APPARENT INDIUM CONTENT OF InAlN WITH UNINTENDED GALLIUM

PROBLEM

An InAlN/GaN Bragg mirror is to be grown on strain-free GaN, with the c axis along the growth direction. Gallium enters the InAlN layers unintentionally. Their composition is therefore In(x)Ga(y)Al(1−x−y)N, where x and y are fractions of the metal sites.

Model premises
• The strain-free lattice constants a (in the growth plane) and c (along growth) follow Vegard's law without bowing.
• All lattice constants refer to one temperature.
• Strain is linear elastic. The ratio r = 2C13/C33 is the same for all compositions.

Assumed lattice constants of the model's end compounds
AlN: a_A = 3.11 Å, c_A = 4.98 Å
GaN: a_G = 3.19 Å, c_G = 5.19 Å
InN: a_I = 3.54 Å, c_I = 5.70 Å
Assumed elastic ratio: r = 0.5

Given data
• Gallium fraction from a separate chemical analysis: y = 0.12, the same in the test film and in the mirror layers.
• In-plane lattice constant of a fully relaxed test film: a_r = 3.185 Å.

Questions
(a) Which compositions match GaN in the plane? What indium content is needed at the given y?
(b) The test film is read as gallium-free InAlN. What indium content is reported, and what is the true one? What happens to the aluminium content?
(c) How much indium must replace aluminium, at fixed y, to reach the match? Does the omitted gallium spoil this correction?
(d) The mirror is grown at the matched composition, with its layers coherent to GaN. Their c is read as that of coherent, gallium-free InAlN. What indium content is reported?
(e) The grower lowers x at fixed y, replacing indium by aluminium, until the reading of (d) equals the matched ternary content. What in-plane strain results?

SOLUTION

(a) Matched line

Vegard's law for three end compounds:

a(x,y) = x a_I + y a_G + (1 − x − y) a_A
= a_A + x (a_I − a_A) + y (a_G − a_A).

Set a(x,y) = a_G:

x (a_I − a_A) = (1 − y)(a_G − a_A).

Define

A = a_I − a_A = 0.430 Å,
x0 = (a_G − a_A)/A.

Then the matched line is

x = x0 (1 − y).

At y = 0 it gives x = x0, the matched content of the ternary. At y = 1 it gives x = 0, which is GaN itself.

Numbers:
x0 = (3.19 Å − 3.11 Å)/(0.430 Å) = 0.1860.
At y = 0.12: x_m = x0 (1 − y) = 0.1637.

(b) Reading the relaxed film

A gallium-free reading puts y = 0 into Vegard's law and solves for the indium content:

x_app = (a_r − a_A)/A.

The film in fact obeys a_r = a_A + x A + y (a_G − a_A). Since a_G − a_A = x0 A, insertion gives

x_app = x + x0 y.

The reading overstates the indium content by x0 y. This is a difference in site fraction, not a relative error.

Numbers:
x_app = (3.185 Å − 3.11 Å)/(0.430 Å) = 0.1744.
x0 y = 0.0223.
True content: x = x_app − x0 y = 0.1521.

The reported aluminium content is 1 − x_app. The true one is 1 − x − y. The difference is

(1 − x_app) − (1 − x − y) = y − x0 y = (1 − x0) y.

Reported aluminium: 0.8256. True aluminium: 0.7279. Overstatement: 0.0977.

The missing gallium is thus booked as indium and aluminium in the proportion x0 : (1 − x0). This is the composition of the matched ternary, whose a equals that of GaN.

Check by back-substitution, with each term in Å:
InN part: x a_I = 0.5384 Å
GaN part: y a_G = 0.3828 Å
AlN part: (1 − x − y) a_A = 2.2638 Å
Sum: 3.1850 Å, the given a_r.

(c) Correction towards the match

Indium to be added at fixed y:

Δx = x_m − x = x0 (1 − y) − (x_app − x0 y) = x0 − x_app.

The gallium fraction cancels. A grower who ignores gallium and aims for x_app = x0 makes the right change in x, provided that y stays fixed. The reported contents are wrong, but the reported distance from the match is right.

Δx = 0.1860 − 0.1744 = 0.0116.

The corrected layer has x = x_m = 0.1637. Its relaxed reading would be x0 = 0.1860.

(d) Reading a coherent mirror layer

Step 1: strain. A coherent layer takes the in-plane constant a_G. With a and c its strain-free constants, and tension counted positive,

ε_in = (a_G − a)/a.

The surface normal is free of stress:

0 = 2 C13 ε_in + C33 ε_out, so ε_out = −r ε_in.

The lattice constant along growth is therefore

c_coh = c [1 − r (a_G − a)/a].

Step 2: the c present in the mirror. At the matched composition a = a_G, so ε_in = 0 and c_coh = c(x_m, y). Define

B = c_I − c_A = 0.720 Å,
c_m = c_A + x0 B = 5.1140 Å,

where c_m belongs to the matched ternary. Vegard's law for c along the matched line gives

c(x_m, y) = c_A + x0 (1 − y) B + y (c_G − c_A)
= (1 − y) c_m + y c_G
= c_m + D, with D = y (c_G − c_m).

D = 0.00913 Å, hence c_coh = 5.1231 Å.

Gallium has left a unchanged along this line, but it has changed c.

Step 3: the gallium-free reading. Let the reported content be X = x0 + u. The supposed ternary has

a = a_G + A u, c = c_m + B u.

Put these into the expression for c_coh, set it equal to c_m + D and multiply by a:

(c_m + B u)[a_G + (1 + r) A u] = (c_m + D)(a_G + A u).

Collect powers of u:

P u² + Q u − D a_G = 0,
P = (1 + r) A B,
Q = B a_G + r A c_m − A D.

Numbers:
P = 0.4644 Å²
Q = 3.392 Å²
D a_G = 0.02911 Å²

P and D are positive, so the roots have opposite signs. The negative root gives X < 0 and is discarded. The other is

u = [−Q + √(Q² + 4 P D a_G)]/(2P) = 0.00857.

Reported content: X = x0 + u = 0.1946.
True content: x_m = 0.1637.
Overstatement: X − x_m = x0 y + u = 0.0309.

This exceeds the relaxed-film error x0 y = 0.0223. To first order in y, the terms in u² and D u drop out, and

X − x_m ≈ (x0 + k) y,
k = (c_G − c_m) a_G/(B a_G + r A c_m) = 0.0714.

The coefficient of y is x0 + k = 0.2575 for the coherent c reading, against x0 = 0.1860 for the relaxed a reading.

Since X > x0, the reading suggests a layer under compression:

ε_sup = −A u/(a_G + A u) = −0.115 %.

The true in-plane strain is zero.

The gallium fraction y is varied in the plot, which shows the true indium content of the matched composition and its two gallium-free readings, with the end-compound lattice constants and r = 0.5 held fixed. All three agree at y = 0. As y grows, the true content falls, the relaxed a reading stays at x0 and the coherent c reading rises.

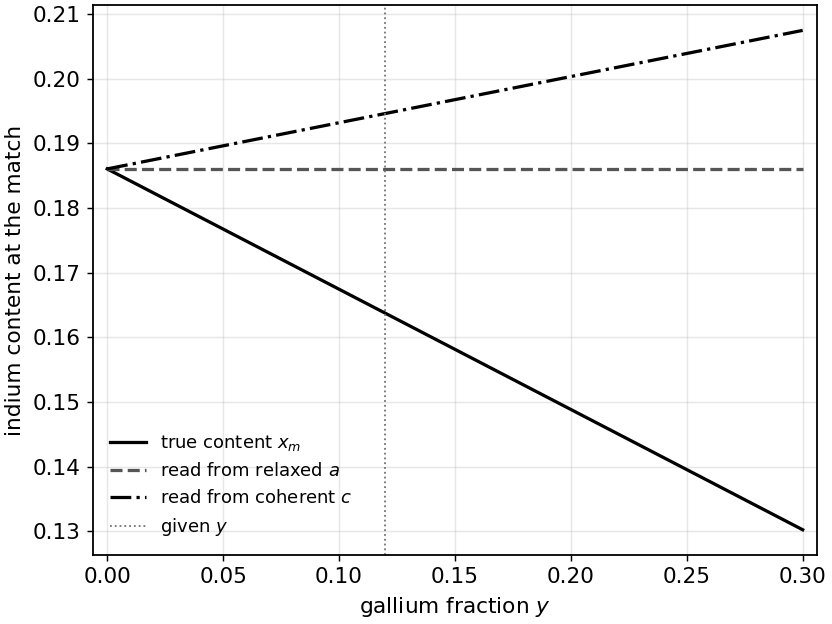

(e) The cost of correcting a false mismatch

The grower lowers x until X = x0. For a gallium-free matched layer this corresponds to c_coh = c_m. Let the new indium content be x_m + v, with y fixed. The strain-free constants become

a = a_G + A v, c = c_m + D + B v.

The condition c_coh = c_m, multiplied by a, reads

(c_m + D + B v)[a_G + (1 + r) A v] = c_m (a_G + A v).

Collect powers of v:

P v² + S v + D a_G = 0,
S = B a_G + r A c_m + (1 + r) A D = 3.402 Å².

Both roots are negative. The one of larger magnitude gives a negative indium content. The other is

v = [−S + √(S² − 4 P D a_G)]/(2P) = -0.00857.

New indium content: x_m + v = 0.1552.
New strain-free constant: a_G + A v = 3.1863 Å.
In-plane strain:

ε_in = −A v/(a_G + A v) = 0.116 %.

The sign is positive, so the layers are now under tension. The attempted correction has turned a matched mirror into a strained one.

RESULTS FOR THE MODEL

Matched line: x = x0 (1 − y), with x0 = 0.1860
Matched indium content at y = 0.12: 0.1637
Relaxed test film: reported 0.1744, true 0.1521
Overstatement from relaxed a: x0 y = 0.0223
Indium to add for the match: 0.0116
Coherent matched layer read from c: reported 0.1946, true 0.1637
Strain after the mistaken correction: 0.116 %, tensile

To obtain the true composition, subtract x0 y from a relaxed a reading. For a coherent layer, put the known y into both a(x,y) and c(x,y) before solving c_coh for x.